# Free-electron Green's function and density matrix in real space

This text treats two functions of distance for non-interacting electrons in a parabolic band filled up to a Fermi energy. The retarded Green's function $G^R(r,E)$ gives the response at distance $r$ from a source of energy $E$. The density matrix $\gamma_\sigma(r)$ gives the coherence between two points in the ground state. Both are derived here in $d=1,2,3$ dimensions, the second from the first, and then evaluated for a model two-dimensional channel.

## Premises and conventions

- The electrons do not interact, and their energy is $\varepsilon_q=\hbar^2q^2/2m$, measured from the band bottom. The mass $m$ is isotropic.
- The system is homogeneous, with volume $\Omega\to\infty$ (a length for $d=1$, an area for $d=2$).
- The temperature is zero. For each of the two spins $\sigma$, all states with $q<k_F$ are filled, and $E_F=\hbar^2k_F^2/2m$.
- $E$ is an energy, not a frequency. For $E>0$, $k=\sqrt{2mE}/\hbar$.

The field operator is $\psi_\sigma(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}a_{\mathbf q\sigma}$, with $a_{\mathbf q\sigma}(t)=e^{-i\varepsilon_qt/\hbar}a_{\mathbf q\sigma}$. The two functions are defined by

$$G^R(\mathbf r-\mathbf r',t)=-\frac{i}{\hbar}\theta(t)\langle\{\psi_\sigma(\mathbf r,t),\psi_\sigma^\dagger(\mathbf r',0)\}\rangle,\qquad \gamma_\sigma(\mathbf r-\mathbf r')=\langle\psi_\sigma^\dagger(\mathbf r')\psi_\sigma(\mathbf r)\rangle .$$

## Step 1: from time to energy

Since $\{a_{\mathbf q\sigma},a^\dagger_{\mathbf q'\sigma}\}=\delta_{\mathbf q\mathbf q'}$, each plane wave contributes $-(i/\hbar)\theta(t)e^{-i\varepsilon_qt/\hbar}$. Multiply by $e^{i(E+i\eta)t/\hbar}$ with $\eta>0$ and integrate over time:

$$-\frac{i}{\hbar}\int_0^\infty e^{i(E-\varepsilon_q+i\eta)t/\hbar}\,dt=\frac{1}{E-\varepsilon_q+i\eta}.$$

The sum over $\mathbf q$ becomes an integral, so that

$$G^R(\mathbf r,E)=\int\frac{d^dq}{(2\pi)^d}\,\frac{e^{i\mathbf q\cdot\mathbf r}}{E-\varepsilon_q+i\eta},\qquad \eta\to0^+ .$$

The integral is understood as an inverse Fourier transform. Define $\kappa$ by $\kappa^2=-2m(E+i\eta)/\hbar^2$ with $\mathrm{Re}\,\kappa>0$. Then

$$G^R(r,E)=-\frac{2m}{\hbar^2}\,g_d(r),\qquad g_d(r)=\int\frac{d^dq}{(2\pi)^d}\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2+\kappa^2}.$$

## Step 2: the function $g_d$ for real positive $\kappa$

Write $1/(q^2+\kappa^2)=\int_0^\infty e^{-s(q^2+\kappa^2)}ds$. The inverse transform of the Gaussian $e^{-sq^2}$ is $(4\pi s)^{-d/2}e^{-r^2/4s}$. Therefore

$$g_d(r)=\int_0^\infty\frac{ds}{(4\pi s)^{d/2}}\,e^{-r^2/4s-\kappa^2s}.$$

The exchange of integrals is justified by transforming back. With the factor $e^{-i\mathbf q\cdot\mathbf r}$, the integrand in $s$ and $\mathbf r$ is absolutely integrable, since its modulus has the integral $\int_0^\infty e^{-\kappa^2s}ds=1/\kappa^2$. Fubini's theorem therefore permits the $\mathbf r$ integral first, and the $s$ integral then returns $1/(q^2+\kappa^2)$.

**One dimension.** The forward transform of $e^{-\kappa|x|}/2\kappa$ is

$$\frac1\kappa\int_0^\infty e^{-\kappa x}\cos(qx)\,dx=\frac{1}{q^2+\kappa^2}.$$

Fourier transforms are unique, hence $g_1=e^{-\kappa r}/2\kappa$ with $r=|x|$.

**Two dimensions.** Substitute $s=re^u/2\kappa$, so that $ds/s=du$. The exponent becomes $-\kappa r\cosh u$, and

$$g_2=\frac1{4\pi}\int_{-\infty}^{\infty}e^{-\kappa r\cosh u}\,du=\frac{K_0(\kappa r)}{2\pi},$$

by the integral representation of the modified Bessel function $K_0$.

**Three dimensions.** For $r>0$, differentiating $e^{-r^2/4s}$ with respect to $r$ gives a factor $-r/2s$. Multiplication by $-1/2\pi r$ turns this into $1/4\pi s$, which raises $d$ by two:

$$g_3=-\frac{1}{2\pi r}\frac{dg_1}{dr}=\frac{e^{-\kappa r}}{4\pi r}.$$

## Step 3: positive energies

For $\mathrm{Re}\,\kappa>0$ the three functions decay exponentially and their forward transforms are analytic in $\kappa$. The transforms equal $1/(q^2+\kappa^2)$ on the positive real axis, so they do so throughout this half-plane. The formulas thus hold at complex energy $E+i\eta$.

For $E>0$ and $\eta\to0^+$, the number $-(E+i\eta)$ approaches the negative real axis from below. Its root with positive real part tends to $-i\sqrt E$, so $\kappa\to-ik$. With $K_0(-iz)=\tfrac{i\pi}{2}H_0^{(1)}(z)$ and $H_0^{(1)}=J_0+iY_0$, the results are

$$G^R_{1}=-\frac{im}{\hbar^2k}e^{ikr},\qquad G^R_{2}=-\frac{im}{2\hbar^2}H_0^{(1)}(kr),\qquad G^R_{3}=-\frac{m}{2\pi\hbar^2}\frac{e^{ikr}}{r}.$$

For $E<0$, $\kappa$ tends to a positive real number and $G^R$ is real.

## Step 4: from Green's function to density matrix

In the ground state $\langle a^\dagger_{\mathbf q\sigma}a_{\mathbf q'\sigma}\rangle=\delta_{\mathbf q\mathbf q'}\theta(k_F-q)$, which gives

$$\gamma_\sigma(\mathbf r)=\int_{q<k_F}\frac{d^dq}{(2\pi)^d}\,e^{i\mathbf q\cdot\mathbf r}.$$

In the expression for $G^R$, the terms $\mathbf q$ and $-\mathbf q$ have the same energy, so $e^{i\mathbf q\cdot\mathbf r}$ may be replaced by the real function $\cos(\mathbf q\cdot\mathbf r)$. The imaginary part then comes from the denominator, with $-\frac1\pi\mathrm{Im}\,(x+i\eta)^{-1}\to\delta(x)$:

$$A(r,E)\equiv-\frac1\pi\mathrm{Im}\,G^R(r,E)=\int\frac{d^dq}{(2\pi)^d}\cos(\mathbf q\cdot\mathbf r)\,\delta(E-\varepsilon_q).$$

Integration over $E$ up to $E_F$ selects the states with $q<k_F$. Hence

$$\gamma_\sigma(r)=\int_{-\infty}^{E_F}A(r,E)\,dE .$$

The results of Step 3 give, for $E>0$,

$$A_1=\frac{m\cos kr}{\pi\hbar^2k},\qquad A_2=\frac{m}{2\pi\hbar^2}J_0(kr),\qquad A_3=\frac{m\sin kr}{2\pi^2\hbar^2r},$$

while $A=0$ for $E<0$. At $r=0$, $A$ is the density of states per spin and volume.

## Step 5: the energy integral

Use $dE=\hbar^2k\,dk/m$ and set $x=k_Fr$.

In one dimension,

$$\gamma_\sigma=\frac1\pi\int_0^{k_F}\cos(kr)\,dk=\frac{\sin x}{\pi r}.$$

In two dimensions, $\frac{d}{dz}[zJ_1(z)]=zJ_0(z)$ gives

$$\gamma_\sigma=\frac1{2\pi}\int_0^{k_F}kJ_0(kr)\,dk=\frac{k_FJ_1(x)}{2\pi r}.$$

In three dimensions, integration by parts gives

$$\gamma_\sigma=\frac1{2\pi^2r}\int_0^{k_F}k\sin(kr)\,dk=\frac{\sin x-x\cos x}{2\pi^2r^3}=\frac{k_F^3}{2\pi^2}\frac{j_1(x)}{x},$$

where $j_1(x)=(\sin x-x\cos x)/x^2$ is the spherical Bessel function.

The limit $r\to0$ is the density $n_\sigma$ of one spin. Dividing by it gives the normalized forms:

| $d$ | $n_\sigma$ | $\gamma_\sigma(r)/n_\sigma$ | Expansion at small $x$ |
|---|---|---|---|
| 1 | $k_F/\pi$ | $\sin x/x$ | $1-x^2/6+\dots$ |
| 2 | $k_F^2/4\pi$ | $2J_1(x)/x$ | $1-x^2/8+\dots$ |
| 3 | $k_F^3/6\pi^2$ | $3j_1(x)/x$ | $1-x^2/10+\dots$ |

Step 5 is illustrated by the normalized density matrix $\gamma_\sigma(r)/n_\sigma$, plotted against $x=k_Fr$ for $d=1,2,3$; no other parameter enters. All three curves fall from 1 and then oscillate about zero with decreasing amplitude. In higher dimension the first zero lies at larger $x$, and the oscillations beyond it are weaker.

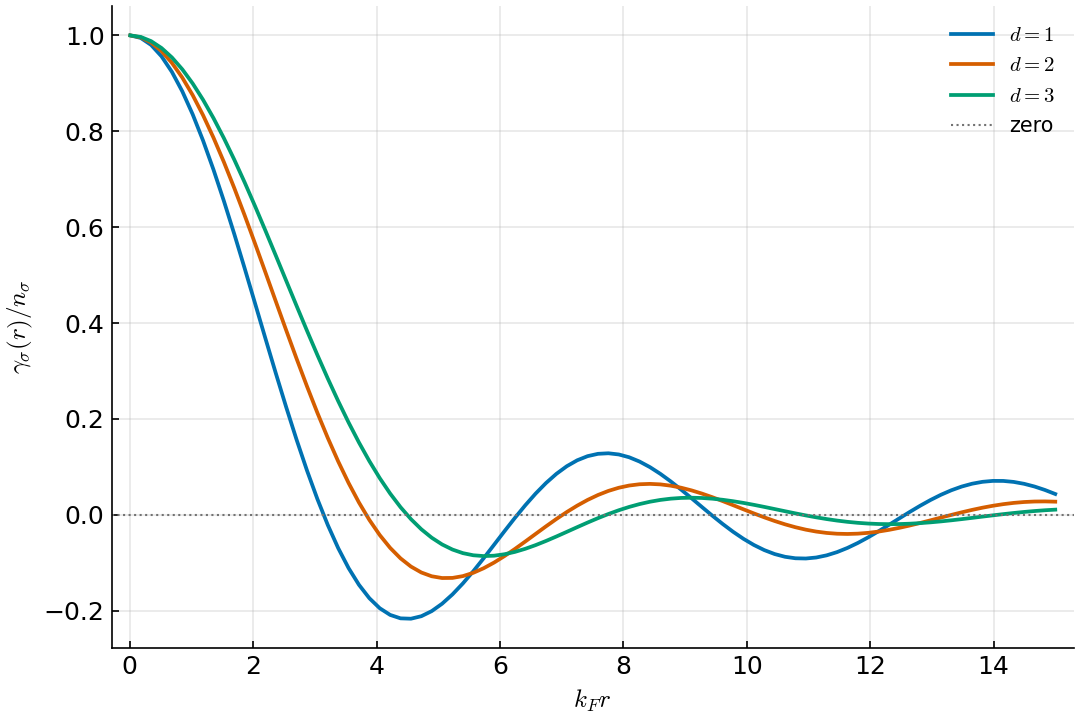

## Step 6: kinetic energy

The kinetic energy density of one spin is $-(\hbar^2/2m)\nabla^2\gamma_\sigma$ at $r=0$, because $-\nabla^2$ multiplies each plane wave by $q^2$. All three expansions have the form $1-k_F^2r^2/[2(d+2)]+\dots$, and $\nabla^2r^2=2d$. Division by $n_\sigma$ yields the kinetic energy per electron,

$$\frac TN=\frac{\hbar^2}{2m}\,\frac{2d\,k_F^2}{2(d+2)}=\frac{d}{d+2}\,E_F .$$

This is $E_F/3$, $E_F/2$ and $3E_F/5$ for $d=1,2,3$. Both spins have the same $k_F$, so the value also holds for the whole gas.

## Step 7: the exchange hole in two dimensions

The ground state is a Slater determinant. Wick's theorem therefore gives the density of pairs with equal spin as $n_\sigma^2-\gamma_\sigma(r)^2$. Around an electron, the density of electrons with its own spin is lowered by $\gamma_\sigma^2/n_\sigma$. The number of electrons missing within a radius $\rho$ is

$$N_h(\rho)=\int_0^{\rho}\frac{\gamma_\sigma(r)^2}{n_\sigma}\,2\pi r\,dr=2\int_0^{k_F\rho}\frac{J_1(x)^2}{x}\,dx .$$

From $J_0'=-J_1$ and $J_1'=J_0-J_1/x$ follows $\frac{d}{dx}(J_0^2+J_1^2)=-2J_1^2/x$. Since $J_0(0)=1$ and $J_1(0)=0$,

$$N_h(\rho)=1-J_0(k_F\rho)^2-J_1(k_F\rho)^2 .$$

Both Bessel functions vanish at infinity, so the complete hole contains one electron.

## Numerical illustration: a model two-dimensional channel

Consider a model semiconductor channel at zero temperature with a given sheet density $n$ of 5 × 10¹² cm$^{-2}$. The assumed band has one occupied subband, one valley, two spins and an isotropic mass of 0.2 free-electron masses. The numbers below belong to this model.

With $n=2n_\sigma=k_F^2/2\pi$,

$$k_F=\sqrt{2\pi n},\qquad E_F=\frac{\hbar^2k_F^2}{2m}=\frac{\pi\hbar^2n}{m}.$$

This gives $k_F$ = 0.560 nm$^{-1}$ and $E_F$ = 59.8 meV. The mean kinetic energy $E_F/2$ is 29.9 meV per electron.

At the Fermi energy, $A(r,E_F)/A(0,E_F)=J_0(k_Fr)$. Three distances give:

| $r$ (nm) | $k_Fr$ | $J_0(k_Fr)$ | $\gamma_\sigma(r)/n_\sigma$ | $N_h(r)$ |
|---|---|---|---|---|
| 2 | 1.12 | 0.710 | 0.851 | 0.269 |
| 5 | 2.80 | −0.186 | 0.292 | 0.798 |
| 10 | 5.60 | 0.0286 | −0.119 | 0.888 |

The density matrix first vanishes where $J_1(k_Fr)=0$ with $r>0$. The smallest positive root is $k_Fr$ = 3.832, which corresponds to $r$ = 6.84 nm. This distance lies between the last two rows, and $\gamma_\sigma$ is negative in the last row. A disk of this radius contains 83.8 % of the exchange hole.

The Green's function itself at $r$ = 5 nm and $E=E_F$ has the real part $(m/2\hbar^2)Y_0(k_Fr)$ = 0.571 eV$^{-1}$ nm$^{-2}$ and the imaginary part $-(m/2\hbar^2)J_0(k_Fr)$ = 0.244 eV$^{-1}$ nm$^{-2}$.